# Sign and bound of the three-centre bond index

## 1. Set-up and conventions

**Model.** The π system of the cyclopropenyl cation is treated with three orthonormal π orbitals $\chi_a,\chi_b,\chi_c$, one on each carbon, and $N=2$ electrons. The same three orbitals with $N=4$ give the electron-rich counterpart.

**Hamiltonian.** Hückel form: $H_{kk}=\alpha$, and $H_{kl}=\beta<0$ between bonded centres.

- *Ring*: all three pairs are bonded.
- *Open chain* $a$–$b$–$c$: $H_{ab}=H_{bc}=\beta$ and $H_{ac}=0$. With $N=2$ this is the open 3c-2e bond, with $N=4$ the 3c-4e bond.

**Density matrix.** For a closed-shell determinant with orbitals $\psi_i=\sum_k c_{ki}\chi_k$, summed over spin,

$$P_{kl}=2\sum_i^{\text{occ}}c_{ki}c_{li}^{*},\qquad P^\dagger=P,\qquad P^2=2P,\qquad \operatorname{tr}P=N .$$

The populations are $p_k=P_{kk}$.

**Index.** One cyclic product is taken, without a prefactor:

$$I_{ABC}=P_{ab}P_{bc}P_{ca}.$$

Reversing the cycle gives $I_{ABC}^*$. Since $I_{ABC}$ proves to be real, a definition that sums over all six orderings of the labels gives six times the values below.

**Phases.** Replacing $\chi_k$ by $e^{i\theta_k}\chi_k$ changes $c_{ki}$ to $e^{-i\theta_k}c_{ki}$, hence $P_{kl}$ to $e^{-i(\theta_k-\theta_l)}P_{kl}$. Moduli $|c_{ki}|$ and $|P_{kl}|$ stay the same.

## 2. Result

For closed-shell determinants in the three-orbital space:

1. $I_{ABC}$ is real and independent of the phases of the basis orbitals.
2. $N=2$: $\;0\le I_{ABC}\le 8/27$.
3. $N=4$: $\;-8/27\le I_{ABC}\le 0$.
4. Ground-state values:

| System | $N$ | $I_{ABC}$ |
|---|---|---|
| ring (cyclopropenyl cation) | 2 | $8/27$ = 0.2963 |
| open 3c-2e bond | 2 | $+1/4$ |
| 3c-4e bond | 4 | $-1/4$ |

The ring cation therefore reaches the upper bound for one doubly filled orbital.

## 3. First derivation: the filled orbital and the hole

### One filled orbital: sign

Let $u=(u_a,u_b,u_c)$ be the normalised filled orbital. Then $P_{kl}=2u_ku_l^*$ and

$$I_{ABC}=8\,(u_au_b^*)(u_bu_c^*)(u_cu_a^*)=8\,|u_a|^2|u_b|^2|u_c|^2 .$$

Each coefficient meets its own conjugate. The index is thus real, non-negative and free of basis phases. It vanishes when the orbital has a node on one of the centres.

### One filled orbital: bound

Write $x=|u_a|^2$, $y=|u_b|^2$, $z=|u_c|^2$, with $x+y+z=1$. From

$$yz=\frac{(1-x)^2}{4}-\frac{(y-z)^2}{4}$$

it follows that

$$\frac1{27}-xyz=\frac{4-27x(1-x)^2}{108}+\frac{x(y-z)^2}{4}.$$

The first numerator factorises:

$$\frac1{27}-xyz=\frac{(1-3x)^2(4-3x)}{108}+\frac{x(y-z)^2}{4}\;\ge 0 ,$$

because $0\le x\le1$. Hence $I_{ABC}=8xyz\le 8/27$. Equality requires $x=1/3$ and $y=z$, so all three weights are $1/3$.

### The ring

The vector $u=(1,1,1)/\sqrt3$ satisfies $Hu=(\alpha+2\beta)u$. Every vector whose coefficients sum to zero has energy $\alpha-\beta$. Since $\beta<0$, the two electrons fill $u$. The bond orders are

$$P_{ab}=P_{bc}=P_{ca}=\frac23,\qquad I_{ABC}=\left(\frac23\right)^3=\frac8{27}.$$

### The open 3c-2e bond

The chain has the orbitals

$$\psi_1=\tfrac12(1,\sqrt2,1),\qquad \psi_2=\tfrac1{\sqrt2}(1,0,-1),\qquad \psi_3=\tfrac12(1,-\sqrt2,1),$$

with energies $\alpha+\sqrt2\beta$, $\alpha$ and $\alpha-\sqrt2\beta$. Two electrons fill $\psi_1$, whose weights are $1/4$, $1/2$, $1/4$:

$$I_{ABC}=8\cdot\frac14\cdot\frac12\cdot\frac14=\frac14 .$$

### Four electrons: the hole relation

Two of the three orbitals are filled and one, $v$, is empty. The three orbitals are complete in the space, so

$$P=2\cdot\mathbf 1-Q,\qquad Q_{kl}=2v_kv_l^* .$$

$Q$ is the density matrix that $v$ would have if it were the one filled orbital. Off the diagonal $P_{kl}=-Q_{kl}$, and three sign changes give

$$I_{ABC}[P]=-I_{ABC}[Q]=-8\,|v_a|^2|v_b|^2|v_c|^2 .$$

With the bound for one filled orbital this gives $-8/27\le I_{ABC}\le0$.

In the 3c-4e ground state the hole is $v=\psi_3$. Its weights are again $1/4$, $1/2$, $1/4$, so

$$I_{ABC}=-\frac14 .$$

**Which hole?** The map $P\to2\cdot\mathbf 1-P$ applied to the 3c-2e ground state fills $\psi_2$ and $\psi_3$, which is an excited four-electron configuration. Reversing the sign of $\chi_b$ exchanges the coefficient vectors of $\psi_1$ and $\psi_3$ and leaves $\psi_2$ as it is. This takes the density matrix of the excited configuration into that of the ground state. Phase invariance then gives both the same index, $-1/4$.

### The ring with four electrons

Here the hole lies in the degenerate pair. A real hole has the form

$$v_k=\sqrt{\tfrac23}\,\cos\!\left(\theta+\tfrac{2\pi k}{3}\right),\qquad k=0,1,2 .$$

The product of the three cosines is $\tfrac14\cos3\theta$, so

$$I_{ABC}=-8\left(\frac23\right)^3\frac{\cos^23\theta}{16}=-\frac4{27}\cos^23\theta .$$

The value depends on which member of the pair is left empty. The complex hole $v=(1,e^{2\pi i/3},e^{4\pi i/3})/\sqrt3$ has equal weights and reaches the lower bound $-8/27$.

## 4. Second derivation: idempotency without orbitals

Input: $P^\dagger=P$, $P^2=2P$, $\operatorname{tr}P=N$. No orbital coefficients are used. Abbreviate $W_{kl}=|P_{kl}|^2$ for $k\ne l$.

### Populations

The diagonal element of $P^2=2P$ reads

$$p_k^2+\sum_{l\ne k}W_{kl}=2p_k .$$

Hence $p_k(2-p_k)\ge0$, that is $0\le p_k\le2$.

### Sign

The $ab$ element of $P^2=2P$ reads

$$p_aP_{ab}+P_{ab}p_b+P_{ac}P_{cb}=2P_{ab}.$$

Multiply by $P_{ba}=P_{ab}^*$. The last product on the left becomes $P_{ba}P_{ac}P_{cb}=I_{ABC}^*$, so

$$I_{ABC}^*=(2-p_a-p_b)\,W_{ab}.$$

The right side is real and contains no basis phase. With $p_a+p_b=N-p_c$,

$$\boxed{\,I_{ABC}=(2-N+p_c)\,W_{ab}\,}$$

- $N=2$: $I_{ABC}=p_cW_{ab}\ge0$.
- $N=4$: $I_{ABC}=-(2-p_c)W_{ab}\le0$.

The electron count fixes the sign. For $N=4$ the factor $2-p_c$ is the hole population on centre $c$.

### Bound

Let $S=W_{ab}+W_{bc}+W_{ca}$. The trace of $P^2=2P$ is

$$\sum_kp_k^2+2S=2N .$$

The Cauchy–Schwarz inequality gives $\sum_kp_k^2\ge N^2/3$, so

$$S\le\frac{N(6-N)}{6}=\frac43\qquad\text{for both }N=2\text{ and }N=4 .$$

The inequality of arithmetic and geometric means then gives

$$I_{ABC}^2=W_{ab}W_{bc}W_{ca}\le\left(\frac S3\right)^3\le\left(\frac49\right)^3,\qquad |I_{ABC}|\le\frac8{27}.$$

Together with the signs from the boxed formula these are the two ranges of Section 2.

### The ring from an energy bound

The energy is $E=\operatorname{tr}(PH)$. For $N=2$,

$$E=2\alpha+2\beta\,\operatorname{Re}(P_{ab}+P_{bc}+P_{ca}).$$

The sum of real parts obeys

$$\operatorname{Re}(P_{ab}+P_{bc}+P_{ca})\le|P_{ab}|+|P_{bc}|+|P_{ca}|\le\sqrt{3S}\le2 .$$

With $\beta<0$ this means $E\ge2\alpha+4\beta$. Equality needs three real, positive and equal bond orders with $S=4/3$, so each is $2/3$. It also needs equal populations $2/3$. The matrix with all nine elements equal to $2/3$ satisfies $P^2=2P$ and has trace 2, so the minimum is attained. Its index is $(2/3)^3=8/27$.

### The open bonds from stationarity

**Stationarity.** Vary $P$ by a unitary rotation $e^{X}Pe^{-X}$ with $X^\dagger=-X$, which preserves all three input conditions. To first order

$$\delta E=\operatorname{tr}(H[X,P])=\operatorname{tr}(X[P,H]).$$

At the minimum this vanishes for every $X$. The choice $X=[P,H]$, which is anti-Hermitian, gives $\operatorname{tr}(X^\dagger X)=0$, hence $[P,H]=0$.

**Consequences for the chain.** Elements of $[P,H]=0$:

- $aa$: $P_{ab}=P_{ba}$, so $P_{ab}$ is real.
- $ac$: $P_{ab}=P_{bc}$. Call this value $r$.
- $ab$: $p_b=p_a+P_{ac}$, so $P_{ac}$ is real. Call it $s$.
- $cb$: $p_b=p_c+s$, so $p_c=p_a$.

The energy is $E=N\alpha+4\beta r$.

**Solution with $r\ne0$.** The $ab$ element of $P^2=2P$, divided by $r$, is

$$p_a+p_b+s=2 .$$

Since $p_a+s=p_b$, this gives $p_b=1$. The trace gives $p_a=(N-1)/2$, and then

$$s=1-p_a=\frac{3-N}{2}.$$

The $bb$ element, $2r^2+1=2$, gives $r^2=1/2$. For $N=2$ and $N=4$ the remaining elements of $P^2=2P$ are also satisfied:

| $N$ | $p_a=p_c$ | $p_b$ | $s$ | $p_a^2+r^2+s^2=2p_a$ | $2p_as+r^2=2s$ |
|---|---|---|---|---|---|
| 2 | $1/2$ | 1 | $1/2$ | $1=1$ | $1=1$ |
| 4 | $3/2$ | 1 | $-1/2$ | $3=3$ | $-1=-1$ |

The root $r=1/\sqrt2$ has $E=N\alpha+2\sqrt2\beta$. This lies below the energy $N\alpha$ of any solution with $r=0$ and below that of $r=-1/\sqrt2$. It is the ground state.

**Index.**

$$I_{ABC}=r^2s=\frac{3-N}{4}=\begin{cases}+\tfrac14,&N=2\\[2pt]-\tfrac14,&N=4\end{cases}$$

The sign comes from the end-to-end bond order $s$, since the neighbour bond order $r$ enters squared.

## 5. From the chain to the ring

Let the end-to-end resonance integral be $H_{ac}=\lambda\beta$ with $0\le\lambda\le1$. The chain is $\lambda=0$, the ring $\lambda=1$.

**Filled orbital, $N=2$.** For an orbital symmetric under $a\leftrightarrow c$ with energy $\alpha+\varepsilon\beta$, the secular equations give coefficients proportional to $(\varepsilon,2,\varepsilon)$ and

$$\varepsilon^2-\lambda\varepsilon-2=0,\qquad \varepsilon=\frac{\lambda+\sqrt{\lambda^2+8}}{2}$$

for the lowest orbital. Normalisation gives

$$P_{ab}=P_{bc}=\frac{2\varepsilon}{\varepsilon^2+2},\qquad P_{ac}=\frac{\varepsilon^2}{\varepsilon^2+2},\qquad I_{ABC}=\frac{4\varepsilon^4}{(\varepsilon^2+2)^3}.$$

**Hole, $N=4$.** The second root is $-2/\varepsilon$. For $\lambda<1$ it lies below $-\lambda$, the value for the antisymmetric orbital, so with $\beta<0$ it belongs to the highest orbital, which stays empty. Replacing $\varepsilon^2$ by $4/\varepsilon^2$ and changing the sign gives

$$I_{ABC}=-\frac{8\varepsilon^2}{(\varepsilon^2+2)^3}.$$

**Trend.** With $q=\varepsilon^2$, which rises from 2 to 4 along the path,

$$\frac{d}{dq}\,\frac{4q^2}{(q+2)^3}=\frac{4q(4-q)}{(q+2)^4}\ge0,\qquad \frac{d}{dq}\,\frac{8q}{(q+2)^3}=\frac{16(1-q)}{(q+2)^4}<0 .$$

Raising $\lambda$ from 0 towards 1 raises the two-electron index and lowers the magnitude of the four-electron index.

The plot below shows both indices against $\lambda$, with equal $\alpha$ on all centres and $H_{ab}=H_{bc}=\beta$ held fixed, together with the bounds $\pm 8/27$. The two curves start at opposite values for the chain; the two-electron curve then rises to its bound at the ring, while the four-electron curve moves away from its own towards zero. At $\lambda=1$ the four-electron curve shows the limit $\lambda\to1$.

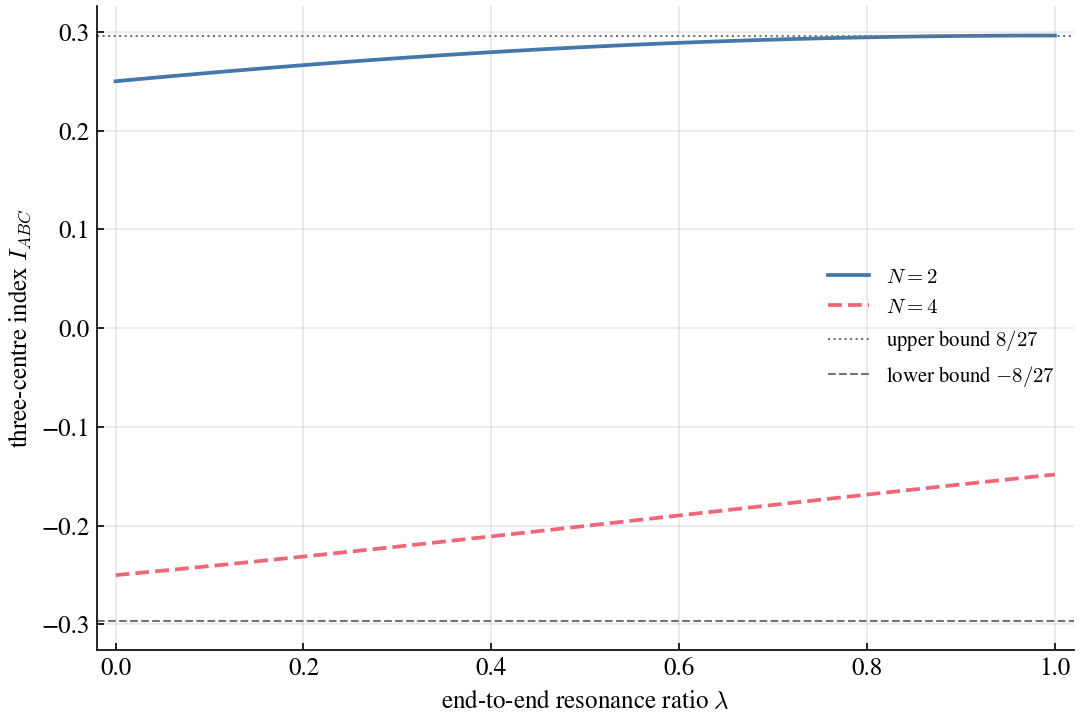

**Numbers** for an assumed intermediate ratio $\lambda$ = 0.5:

| $\lambda$ | $\varepsilon$ | $I_{ABC}$, $N=2$ | $I_{ABC}$, $N=4$ |
|---|---|---|---|
| 0 | $\sqrt2$ | $1/4$ | $-1/4$ |
| 0.5 | 1.686 | 0.2846 | −0.2002 |
| 1 | 2 | $8/27$ | $-4/27$ (limit $\lambda\to1$) |

At the intermediate point with $N=2$ the bond orders are $P_{ab}$ = 0.6963 and $P_{ac}$ = 0.5870, and the central population is $p_b$ = 0.8259. The product $P_{ab}^2P_{ac}$ and the expression $p_bP_{ac}^2$ from the boxed formula of Section 4 both give 0.2846. The four-electron limit at $\lambda\to1$ is the case $\cos^23\theta=1$ of the four-electron ring in Section 3.

## 6. What each route assumes

**Common premises.** An orthonormal basis with one orbital per centre, and a closed-shell single determinant. The values for ring and chain also assume the Hückel Hamiltonian with equal $\alpha$ and with $\beta<0$.

**First route.**

- The sign and bound for $N=2$ need one doubly filled orbital. They do not need that orbital to be confined to the three centres: if its total weight there is $w\le1$, scaling the three weights by $1/w$ gives $0\le I_{ABC}\le8w^3/27$.
- The result for $N=4$ needs completeness: three orbitals in all, one of them empty.
- The ground-state values need the explicit eigenvectors of $H$.

**Second route.**

- Sign and bound need $P^2=2P$ within the three-orbital block, together with $\operatorname{tr}P=2$ or $4$. Both electron counts are handled by one formula, and the hole relation is not needed.
- The ring value needs the lower bound on the energy, and the chain values need stationarity of the energy. Neither needs an eigenvector.
- If a filled orbital extends beyond the three centres, $P^2=2P$ holds for the full matrix and the sums over centres in Section 4 acquire further terms. The derivation as written then does not apply.